\section*{Equilibrium solder rise between a lead and a plated barrel}

A round lead of radius $a$ stands on the axis of a plated barrel of inner radius $b>a$, and molten solder from a bath stands in the gap between them. Its mean equilibrium rise above the bath is
\begin{equation}
H=\frac{2\gamma\,(a\cos\theta_a+b\cos\theta_b)}{\rho g\,(b^2-a^2)} .
\label{eq:H}
\end{equation}
The comments below take the formula phrase by phrase and derive it.

\paragraph{On ``equilibrium'': the premises.}
The derivation rests on five premises.
\begin{enumerate}
\item The solder is at rest, with uniform density $\rho$ and uniform surface tension $\gamma$. It neither dissolves the finishes nor reacts with them, so $\gamma$, $\rho$ and the two wall surfaces stay fixed.
\item The bath is wide. Far from the parts its surface is flat and defines $z=0$, with $z$ pointing up. Solder can leave or enter the bath without changing this level.
\item The gas above has the same pressure $p_0$ everywhere.
\item Both walls are vertical, smooth and uniform, and they extend beyond the contact lines in both directions. Young's relation holds on each:
\begin{equation}
\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta ,\qquad 0<\theta<\pi ,
\label{eq:young}
\end{equation}
where $\gamma_{SV}$ and $\gamma_{SL}$ are the energies per area of the dry and the wetted wall. The angle $\theta$ is measured through the solder. It is $\theta_a$ on the lead and $\theta_b$ on the barrel.
\item The meniscus has one height $z(r)$ at each distance $r$ from the axis, and the solder below it is connected to the bath.
\end{enumerate}

\paragraph{On ``$\rho g$'': where the suction comes from.}
Under the flat bath surface the pressure at $z=0$ is $p_0$. In a connected liquid at rest the pressure depends on height alone and falls by $\rho g$ per unit height. Directly under the meniscus it is therefore
\begin{equation}
p=p_0-\rho g z(r) .
\label{eq:hydro}
\end{equation}
Raised solder is thus at a lower pressure than the gas. Laplace's law says that the surface supports this difference by its curvature:
\begin{equation}
p_0-p=\gamma\kappa .
\label{eq:laplace}
\end{equation}
Here $\kappa$ is the sum of the two principal curvatures, counted positive where the surface bends upward, towards the gas.

\paragraph{On ``$\gamma$'': the curvature as a derivative.}
Let $\psi(r)$ be the slope angle of the meniscus, between $-\pi/2$ and $\pi/2$, so that $z'=\tan\psi$ and
\begin{equation}
\sin\psi=\frac{z'}{\sqrt{1+z'^2}} .
\end{equation}
A surface of revolution has one curvature in the plane through the axis and one around the axis. Their sum is
\begin{equation}
\kappa=\frac{z''}{(1+z'^2)^{3/2}}+\frac{z'}{r\sqrt{1+z'^2}}
=\frac1r\frac{d}{dr}\bigl(r\sin\psi\bigr) .
\label{eq:kappa}
\end{equation}
The second form follows from the product rule, because the derivative of $\sin\psi$ is $z''/(1+z'^2)^{3/2}$. Combining \eqref{eq:hydro}, \eqref{eq:laplace} and \eqref{eq:kappa} gives the equation of the meniscus,
\begin{equation}
\gamma\,\frac{d}{dr}\bigl(r\sin\psi\bigr)=\rho g\,z\,r .
\label{eq:men}
\end{equation}

\paragraph{On ``$a\cos\theta_a+b\cos\theta_b$'': why the sign is plus.}
The contact angle lies between two directions that start at the contact line: down the wetted wall, and along the meniscus into the gap. In components $(r,z)$ the first is $(0,-1)$ on both walls. The second is $(\cos\psi,\sin\psi)$ at the lead, where the gap lies outward, and $(-\cos\psi,-\sin\psi)$ at the barrel, where it lies inward. The scalar products give
\begin{equation}
\sin\psi(a)=-\cos\theta_a ,\qquad \sin\psi(b)=\cos\theta_b .
\label{eq:bc}
\end{equation}
A meniscus that climbs both walls slopes down as it leaves the lead and up as it reaches the barrel. The minus sign at the lead meets the minus sign of the lower limit of an integral in the next step, and the two contributions add.

\paragraph{On ``rise'': which height $H$ is.}
A curved meniscus has no single height. Define $H$ as its average over the cross-section of the gap:
\begin{equation}
H=\frac{1}{\pi(b^2-a^2)}\int_a^b z\,2\pi r\,dr
=\frac{2}{b^2-a^2}\int_a^b z\,r\,dr .
\label{eq:mean}
\end{equation}
Integrate \eqref{eq:men} from $a$ to $b$. The left side is a complete derivative, so the shape of the meniscus between the walls drops out:
\begin{equation}
\gamma\bigl[b\sin\psi(b)-a\sin\psi(a)\bigr]
=\rho g\int_a^b z\,r\,dr=\tfrac12\rho g\,(b^2-a^2)\,H .
\end{equation}
With \eqref{eq:bc} the bracket becomes $b\cos\theta_b+a\cos\theta_a$, and solving for $H$ gives \eqref{eq:H}. No assumption that the gap is narrow or the meniscus flat has entered. The price is that $H$ is the mean height, and neither contact line needs to stand there.

\paragraph{On the same formula as a balance of forces.}
Multiplied by $2\pi$, the integrated equation reads
\begin{equation}
2\pi a\,\gamma\cos\theta_a+2\pi b\,\gamma\cos\theta_b=\rho g V ,
\qquad V=\pi(b^2-a^2)H .
\label{eq:force}
\end{equation}
The right side is the weight of the solder raised above the bath level. The left side is the vertical pull of the surface, summed over the two perimeters. Pressure adds no net vertical force: the gas presses down on the meniscus with $p_0\pi(b^2-a^2)$, the solder below $z=0$ presses up with the same force, and the pressure on vertical walls is horizontal.

Equation \eqref{eq:force} separates two effects of the radii. The raised volume $V$ depends on the perimeters, while the height follows when this volume is divided by the area of the gap.

\paragraph{On ``equilibrium'' again: is it a minimum?}
A balance of forces does not show stability. For that, take the energy of an arbitrary profile $z(r)$. Raising solder from the bath to fill a thin ring up to height $z$ costs $2\pi r\,dr\int_0^z\rho g\,\zeta\,d\zeta=\pi\rho g z^2 r\,dr$. Wetting a unit area of dry wall changes the energy by $\gamma_{SL}-\gamma_{SV}=-\gamma\cos\theta$, by \eqref{eq:young}. The uniform gas pressure does no net work, since the total volume of solder is fixed. Up to a constant,
\begin{equation}
\begin{aligned}
E[z]={}&2\pi\gamma\int_a^b\sqrt{1+z'^2}\,r\,dr+\pi\rho g\int_a^b z^2 r\,dr\\
&-2\pi\gamma\bigl[a\,z(a)\cos\theta_a+b\,z(b)\cos\theta_b\bigr] .
\end{aligned}
\label{eq:E}
\end{equation}
Split the profile into its mean and its shape, $z=h+u(r)$ with $\int_a^b u\,r\,dr=0$. The surface term contains $u'$ alone, and the cross term $2hu$ integrates to zero. Therefore
\begin{equation}
E=E_u+\tfrac{\pi}{2}\rho g\,(b^2-a^2)\,h^2
-2\pi\gamma\,(a\cos\theta_a+b\cos\theta_b)\,h ,
\label{eq:Eh}
\end{equation}
where $E_u$ does not depend on $h$. The derivative with respect to $h$ vanishes at $h=H$, whatever shape $u$ is held fixed. The second derivative, $\pi\rho g(b^2-a^2)$, is positive. A column with $h<H$ lowers its energy by rising, and one with $h>H$ by sinking.

\paragraph{On the shape: can there be a second equilibrium?}
Vary the profile by a small $\eta(r)$ and integrate the surface term by parts. The first-order change of \eqref{eq:E} is
\begin{equation}
\begin{aligned}
\delta E={}&2\pi\int_a^b\Bigl[\rho g z r-\gamma\frac{d}{dr}(r\sin\psi)\Bigr]\eta\,dr\\
&+2\pi\gamma b\,[\sin\psi(b)-\cos\theta_b]\,\eta(b)
-2\pi\gamma a\,[\sin\psi(a)+\cos\theta_a]\,\eta(a) .
\end{aligned}
\end{equation}
It vanishes for every $\eta$ when \eqref{eq:men} and \eqref{eq:bc} hold, so the energy and the pressure argument describe the same meniscus. In \eqref{eq:E} the square root is a convex function of $z'$, the term in $z^2$ is strictly convex, and the wall terms are linear. The whole energy is then strictly convex, and a strictly convex function has at most one stationary point, which is its minimum. Within the stated premises there is no second equilibrium profile.

\paragraph{On ``equal angles'': the cancellation.}
Let $\theta_a=\theta_b=\theta$. The numerator of \eqref{eq:H} contains $(a+b)\cos\theta$ and the denominator $(b-a)(b+a)$. The factor $a+b$ cancels:
\begin{equation}
H=\frac{2\gamma\cos\theta}{\rho g\,(b-a)} .
\label{eq:equal}
\end{equation}
The radii now enter through the gap width $b-a$ alone.

\paragraph{On unequal angles: the cosine that replaces $\cos\theta$.}
The same factor can be taken out when the angles differ. Define the perimeter-weighted cosine
\begin{equation}
\bar c=\frac{a\cos\theta_a+b\cos\theta_b}{a+b} ,
\qquad\text{so that}\qquad H=\frac{2\gamma\,\bar c}{\rho g\,(b-a)} .
\label{eq:cbar}
\end{equation}
It is the cosines that are averaged, not the angles. The sign of $\bar c$ decides between rise and depression: solder can rise past a lead with $\theta_a>90^\circ$ if $b\cos\theta_b>-a\cos\theta_a$. Since $b>a$, a given change of $\cos\theta_b$ moves $H$ by $b/a$ times as much as the same change of $\cos\theta_a$.

\paragraph{On two limits.}
Let the lead shrink, $a\to0$. Its perimeter and its cross-section vanish, and
\begin{equation}
H\to\frac{2\gamma\cos\theta_b}{\rho g\,b} ,
\end{equation}
which is the mean rise in an empty barrel. Now keep the gap width $w=b-a$ fixed and let $a\to\infty$. Then $b^2-a^2=w(2a+w)$, and
\begin{equation}
H\to\frac{\gamma(\cos\theta_a+\cos\theta_b)}{\rho g\,w} ,
\end{equation}
which is the mean rise between parallel plates.

\paragraph{On ``centred'': what centring does.}
Shift the lead sideways without letting it touch the barrel, and suppose that the meniscus still has one height above each point of the gap and the same contact angles. Equation \eqref{eq:men} becomes
\begin{equation}
\gamma\,\nabla\!\cdot\!\left(\frac{\nabla z}{\sqrt{1+|\nabla z|^2}}\right)=\rho g z ,
\qquad
\frac{\mathbf n\cdot\nabla z}{\sqrt{1+|\nabla z|^2}}=\cos\theta
\ \text{ on each wall,}
\end{equation}
where $\mathbf n$ is the horizontal normal that points from the gap into the wall. Integrate over the cross-section and apply the divergence theorem. The left side becomes $\gamma(2\pi a\cos\theta_a+2\pi b\cos\theta_b)$ and the right side $\rho g\,\pi(b^2-a^2)H$. Neither the perimeters nor the area depend on the shift, so the mean rise is again \eqref{eq:H}. Centring makes the profile symmetric but does not set its mean.

\paragraph{On a profile that can be written out.}
When both angles are close to $90^\circ$ the slopes are small, and to first order $\sin\psi=z'$. With the capillary length $\ell=\sqrt{\gamma/(\rho g)}$, equation \eqref{eq:men} becomes $z''+z'/r=z/\ell^2$. Its solution in modified Bessel functions is
\begin{equation}
z=A\,I_0(r/\ell)+B\,K_0(r/\ell) ,\qquad
z'=\frac1\ell\bigl[A\,I_1(r/\ell)-B\,K_1(r/\ell)\bigr] ,
\end{equation}
with $A$ and $B$ fixed by $z'(a)=-\cos\theta_a$ and $z'(b)=\cos\theta_b$. Since $(rz')'=rz/\ell^2$, the mean is
\begin{equation}
\frac{2}{b^2-a^2}\int_a^b z\,r\,dr
=\frac{2\ell^2\,(a\cos\theta_a+b\cos\theta_b)}{b^2-a^2} ,
\end{equation}
in agreement with \eqref{eq:H}, although $z$ itself varies across the gap.

\paragraph{On reading the rise at a wall.}
A height read at a contact line can differ from $H$. To estimate the difference for two angles below $90^\circ$, replace $z$ by $H$ on the right of \eqref{eq:men}, which makes the pressure uniform along the meniscus. Integrating from $a$ and inserting \eqref{eq:H} gives
\begin{equation}
r\sin\psi=-a\cos\theta_a
+(a\cos\theta_a+b\cos\theta_b)\,\frac{r^2-a^2}{b^2-a^2} .
\label{eq:shape}
\end{equation}
At $r=b$ this equals $b\cos\theta_b$, so both wall conditions are met. Write $z=H+u$ with $u'=\tan\psi$ and zero mean of $u$. Exchanging the order of integration in the condition on the mean gives the heights of the contact lines relative to $H$:
\begin{equation}
u(b)=\int_a^b\frac{r^2-a^2}{b^2-a^2}\tan\psi\,dr ,\qquad
u(a)=-\int_a^b\frac{b^2-r^2}{b^2-a^2}\tan\psi\,dr .
\label{eq:offset}
\end{equation}

\paragraph{On a barrel that ends.}
Let the barrel end at height $L>0$ above the bath level. Suppose that the solder were in equilibrium with both contact lines at their Young angles and no higher than $L$. At an interior maximum of $z$ one has $z'=0$ and $z''\le0$, hence $\kappa\le0$, whereas \eqref{eq:men} demands $\kappa=\rho g z/\gamma>0$ wherever $z>0$. A positive maximum therefore lies at a wall, and it is at most $L$. The mean cannot exceed the maximum, so $H\le L$.

Read backwards, this is a filling criterion. If $H>L$, no such equilibrium exists inside the barrel. By \eqref{eq:cbar} the condition is
\begin{equation}
\bar c>c_L ,\qquad c_L=\frac{\rho g L\,(b-a)}{2\gamma} .
\label{eq:fill}
\end{equation}
The value of $H$ is then the mean rise that the same walls would support in a longer barrel.

\paragraph{On numbers: a nickel--gold lead in a silver-finished hole.}
Consider a model of a lead with a nickel--gold finish in a silver-finished hole, filled from a bath of molten tin--bismuth solder. The lead has $a=$ 0.4 mm, the hole has $b=$ 0.55 mm, and the barrel ends $L=$ 1.6 mm above the bath level. Take $g=$ 9.81 m/s$^2$. The solder has an assumed surface tension of 0.4 N/m and an assumed density of 8500 kg/m$^3$. The assumed contact angles are $\theta_a=$ 40$^\circ$ on the lead and $\theta_b=$ 30$^\circ$ on the barrel. The results belong to this model.

The two geometric factors are
\[
a\cos\theta_a+b\cos\theta_b=\text{0.783 mm} ,\qquad
b^2-a^2=\text{0.142 mm}^2 .
\]
Equation \eqref{eq:H} then gives a mean rise of
\[
H=\text{52.7 mm} .
\]
By \eqref{eq:force} the walls would hold up 23.6 mm$^3$ of solder. From \eqref{eq:shape} and \eqref{eq:offset} the contact line stands 0.038 mm above the mean at the barrel and 0.016 mm above it at the lead. Both offsets are less than a thousandth of $H$.

The rise exceeds the height $L$ of the barrel end. In terms of \eqref{eq:fill}, the weighted cosine is $\bar c=$ 0.824, while $c_L=$ 0.0250 would suffice. The model solder therefore has no equilibrium with both contact lines at their Young angles within the barrel: capillarity carries it to the end of the hole.

The curve for $\theta_b=$ 30$^\circ$ stays above the bath level at every contact angle on the lead, whereas the one for $\theta_b=$ 60$^\circ$ crosses it at $\theta_a=$ 133$^\circ$. Plotted against $\theta_a$ is the mean rise $H$ from \eqref{eq:H} that the walls would support in a sufficiently long barrel, for four values of $\theta_b$, with $a=$ 0.4 mm, $b=$ 0.55 mm and the solder properties of the model held fixed.

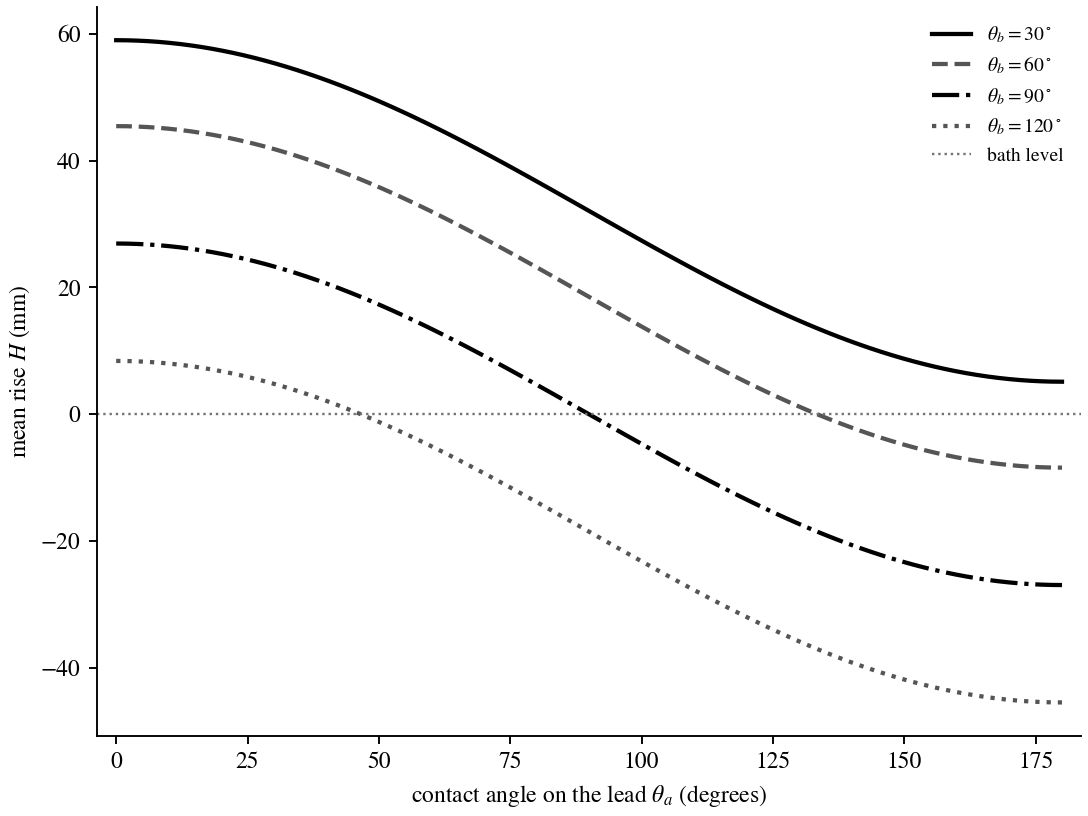

